## Extraction limit of a KrF amplifier with background absorption

### Problem

A discharge KrF amplifier in a lithography light source is described by a one-dimensional, steady-state model. A single beam of intensity $I$ travels along $z$ through a uniformly pumped medium. The gain coefficient saturates, while a background absorption coefficient $a$ does not:

$$
g(I)=\frac{g_0}{1+I/I_s},\qquad \frac{dI}{dz}=\bigl[g(I)-a\bigr]I .
$$

Here $g_0$ is the gross small-signal gain coefficient, so that the net small-signal gain coefficient is $g_0-a$. Both $g_0$ and $a$ refer to intensity, not to field amplitude. The lower laser level is taken as empty.

**Data**

- ratio of gross gain to absorption: $r=g_0/a$ = 15
- assumed gross small-signal gain coefficient: $g_0$ = 0.12 cm⁻¹
- assumed saturation intensity: $I_s$ = 10⁶ W/cm²

**Tasks**

1. Find the power density that the pumped medium makes available to stimulated emission.
2. Find the intensity at which the largest fraction of this power is added to the beam at a given point, and find that fraction.
3. At this intensity, divide the available power density into its three destinations.
4. The local extraction efficiency is to be at least 0.9 times its maximum at every point of the medium. Find the permitted entrance and exit intensities, the longest medium that meets the requirement, and its mean extraction efficiency.
5. Find the ratio $g_0/a$ that would raise the maximum local efficiency to 0.75.

### Solution

#### 1. Available power density

Let $N$ be the density of upper laser states, $R$ their rate of formation per volume, $\tau$ their lifetime without stimulated emission, $\sigma$ the stimulated-emission cross section and $h\nu$ the photon energy. In the steady state, formation balances decay and stimulated emission:

$$
0=R-\frac{N}{\tau}-\frac{\sigma I}{h\nu}N .
$$

Solving for $N$ gives

$$
N=\frac{R\tau}{1+I/I_s},\qquad I_s=\frac{h\nu}{\sigma\tau}.
$$

With an empty lower level, $g=\sigma N$. This reproduces the stated gain law, with $g_0=\sigma R\tau$. The power density released by stimulated emission is

$$
gI=g_0I_s\,\frac{I/I_s}{1+I/I_s}.
$$

It rises with $I$ towards the limit

$$
p_{\mathrm{av}}=g_0I_s=(\sigma R\tau)\frac{h\nu}{\sigma\tau}=R\,h\nu .
$$

The available power density therefore corresponds to one laser photon for each upper state formed. Efficiencies below are referred to $p_{\mathrm{av}}$, not to the electrical input of the discharge. The unit is cm⁻¹ × W/cm² = W/cm³, and the data give

$p_{\mathrm{av}}$ = 1.20 × 10⁵ W/cm³.

The absorption coefficient is $a=g_0/r$ = 0.00800 cm⁻¹.

#### 2. Optimum intensity and maximum efficiency

The power density added to the beam is $dI/dz=(g-a)I$. Define the dimensionless intensity $x=I/I_s$ and divide by $p_{\mathrm{av}}$. The local extraction efficiency is

$$
\eta(x)=\frac{(g-a)I}{g_0I_s}=\frac{x}{1+x}-\frac{x}{r}.
$$

The first term is the fraction released by stimulated emission. The second is the fraction lost from the beam by absorption. The derivatives are

$$
\eta'(x)=\frac{1}{(1+x)^2}-\frac1r,\qquad
\eta''(x)=-\frac{2}{(1+x)^3}.
$$

Since $\eta''<0$ for $x\ge0$, a stationary point in this range is the global maximum. Setting $\eta'=0$ gives $1+x=\sqrt r$. For $r>1$ the optimum is thus at positive intensity:

$$
I_{\mathrm{opt}}=I_s\left(\sqrt{\frac{g_0}{a}}-1\right).
$$

Substitution into $\eta$ gives

$$
\eta_{\max}=\frac{\sqrt r-1}{\sqrt r}-\frac{\sqrt r-1}{r}
=1-\frac{2}{\sqrt r}+\frac1r
=\left(1-\sqrt{\frac{a}{g_0}}\right)^2 .
$$

For the amplifier of the problem:

- $I_{\mathrm{opt}}/I_s$ = 2.87
- $I_{\mathrm{opt}}$ = 2.87 × 10⁶ W/cm²
- $\eta_{\max}$ = 0.550

The condition $\eta'=0$ has a direct meaning. A small increase in intensity then raises stimulated emission and absorption by equal amounts. Below the optimum the added emission is larger; above it the added absorption is larger.

The fraction of $p_{\mathrm{av}}$ released by stimulated emission is compared with the fraction absorbed by the background in the figure, as functions of $I/I_s$ at fixed $g_0/a$ = 15; their difference is the local efficiency $\eta$. The released fraction levels off while the absorbed fraction grows linearly, so the gap between them is widest at $I/I_s$ = 2.87 and closes at $I/I_s$ = 14.

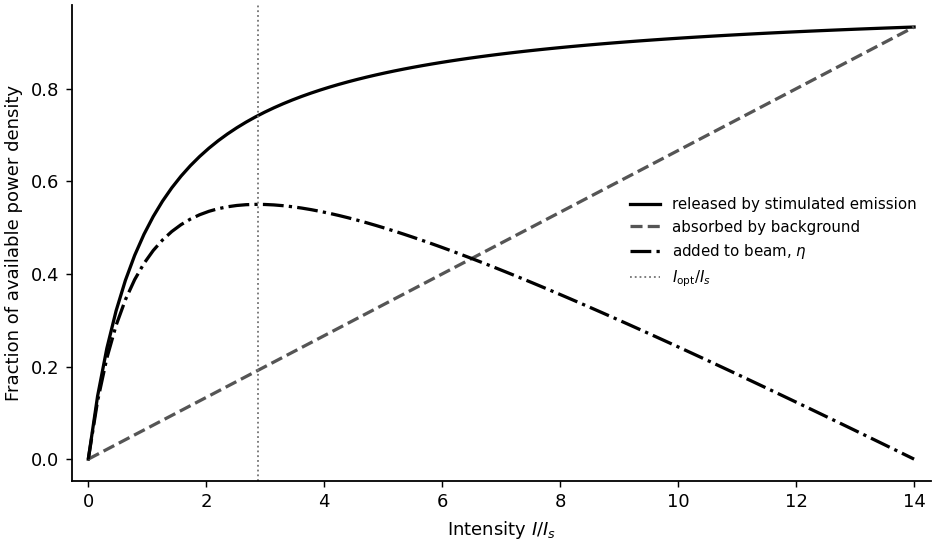

The saturated gain coefficient at the optimum is

$$
g(I_{\mathrm{opt}})=\frac{g_0}{\sqrt r}=\sqrt{g_0a},
$$

the geometric mean of the gross gain and absorption coefficients. Its value is 0.0310 cm⁻¹.

#### 3. Local power balance at the optimum

The available power density has three destinations. Part is added to the beam, part is absorbed by the background, and part is lost through decay of upper states without stimulated emission. The last part equals

$$
p_{\mathrm{av}}-gI=\frac{p_{\mathrm{av}}}{1+x}.
$$

The balance at any intensity is therefore

$$
1=\underbrace{\left(\frac{x}{1+x}-\frac{x}{r}\right)}_{\text{added to beam}}
+\underbrace{\frac{x}{r}}_{\text{absorbed}}
+\underbrace{\frac{1}{1+x}}_{\text{decay}} .
$$

At $x=\sqrt r-1$, multiplication of the three fractions by $p_{\mathrm{av}}$ gives:

| Destination | Fraction | Power density (W/cm³) |
|---|---:|---:|
| Added to beam | 0.550 | 6.60 × 10⁴ |
| Background absorption | 0.192 | 2.30 × 10⁴ |
| Decay without stimulated emission | 0.258 | 3.10 × 10⁴ |

The net coefficient offers a second route to the first row:

$$
\bigl(\sqrt{g_0a}-a\bigr)I_s\left(\sqrt{\frac{g_0}{a}}-1\right)
=I_s\left(\sqrt{g_0}-\sqrt a\right)^2 .
$$

This expression has the unit W/cm³ and equals $\eta_{\max}p_{\mathrm{av}}$.

#### 4. An amplifier of finite length

**Permitted intensities.** The beam grows as it extracts power, so it cannot remain at $I_{\mathrm{opt}}$ along the medium. Put $u=1+x$. The efficiency becomes

$$
\eta=1+\frac1r-\frac1u-\frac ur .
$$

It is unchanged when $u$ is replaced by $r/u$. Two intensities of equal efficiency therefore satisfy $(1+x_1)(1+x_2)=r$. Write $u=\sqrt r\,e^{q}$, with $q$ real. Then

$$
\eta=1+\frac1r-\frac{2}{\sqrt r}\cosh q
=\eta_{\max}-\frac{2}{\sqrt r}(\cosh q-1).
$$

Let $f$ denote the required fraction of the maximum, with $0<f<1$. The requirement $\eta\ge f\eta_{\max}$ becomes $|q|\le s$, where

$$
\cosh s=1+\frac{(1-f)\sqrt r\,\eta_{\max}}{2}.
$$

The limits of the permitted range are

$$
x_1=\sqrt r\,e^{-s}-1,\qquad x_2=\sqrt r\,e^{s}-1 .
$$

For $f$ = 0.9, the parameter is $s$ = 0.458, and the limits are:

- entrance: $x_1$ = 1.45, or $I_1$ = 1.45 × 10⁶ W/cm²
- exit: $x_2$ = 5.12, or $I_2$ = 5.12 × 10⁶ W/cm²

**Length.** Throughout this range $\eta>0$, so the intensity increases steadily from $I_1$ to $I_2$. The longest permitted medium uses the full range. In dimensionless form the propagation equation is

$$
\frac{dx}{dz}=a\,\frac{x(r-1-x)}{1+x}.
$$

Separation of variables and partial fractions give

$$
aL=\int_{x_1}^{x_2}\frac{1+x}{x(r-1-x)}\,dx
=\frac{1}{r-1}\left[\ln\frac{x_2}{x_1}+r\ln\frac{r-1-x_1}{r-1-x_2}\right].
$$

Both logarithms are real because $0<x_1<x_2<r-1$. The result is $aL$ = 0.461. Division by $a$ = 0.00800 cm⁻¹ gives

$L$ = 57.6 cm.

**Mean efficiency.** Since $dI/dz=p_{\mathrm{av}}\eta$, integration over the medium gives

$$
\bar\eta=\frac1L\int_0^L\eta\,dz=\frac{I_2-I_1}{g_0I_sL}.
$$

The numerator and denominator both have the unit W/cm². The added intensity is 3.67 × 10⁶ W/cm², and the available power per beam area is 6.91 × 10⁶ W/cm². Hence

$\bar\eta$ = 0.531.

This value lies between $f\eta_{\max}$ = 0.495 and $\eta_{\max}$ = 0.550, as an average of local efficiencies in that interval must. The same averaging argument shows that, within this model, $\eta_{\max}$ bounds the mean efficiency for any length and any entrance intensity.

**Balance over the whole medium.** The absorbed fraction follows from integrating $aI$ along $z$:

$$
\bar\eta_{\mathrm{abs}}=\frac{1}{r\,aL}\int_{x_1}^{x_2}\frac{1+x}{r-1-x}\,dx
=\frac{1}{r\,aL}\left[r\ln\frac{r-1-x_1}{r-1-x_2}-(x_2-x_1)\right].
$$

Its value is 0.220. The fraction lost by decay is the average of $1/(1+x)$ over $z$:

$$
\bar\eta_{\mathrm{dec}}=\frac{1}{aL}\int_{x_1}^{x_2}\frac{dx}{x(r-1-x)}
=\frac{1}{(r-1)aL}\ln\frac{x_2(r-1-x_1)}{x_1(r-1-x_2)} .
$$

Its value is 0.249. Together with $\bar\eta$, these fractions sum to one.

**The end of growth.** If the medium were extended without limit, the intensity would approach $x=r-1$, where $g=a$ and $\eta=0$. For the present data this intensity is 1.40 × 10⁷ W/cm². There the absorbed fraction of the available power is $1-1/r$ = 0.933, and the remainder decays without stimulated emission. Added length then adds no power to the beam.

#### 5. Ratio required for a higher limit

Let $\eta_t$ be the desired maximum efficiency, with $0<\eta_t<1$. For $r>1$, the positive square root of the efficiency formula is $\sqrt{\eta_t}=1-1/\sqrt r$. Therefore

$$
\frac{g_0}{a}=\frac{1}{\left(1-\sqrt{\eta_t}\right)^2}.
$$

For $\eta_t$ = 0.75, the required ratio is 55.7. If $g_0$ is held at 0.12 cm⁻¹, the absorption coefficient must fall from 0.00800 cm⁻¹ to 0.00215 cm⁻¹. The available power density stays at $g_0I_s$, while the optimum intensity rises to 6.46 × 10⁶ W/cm².

### Result

For $g_0/a$ = 15, the local extraction efficiency cannot exceed 0.550, and it reaches this limit at $I/I_s$ = 2.87. Both numbers depend on the ratio $g_0/a$ alone. At a given ratio, the intensities in W/cm² also depend on the assumed $I_s$, the length on the assumed $g_0$, and the power densities on both.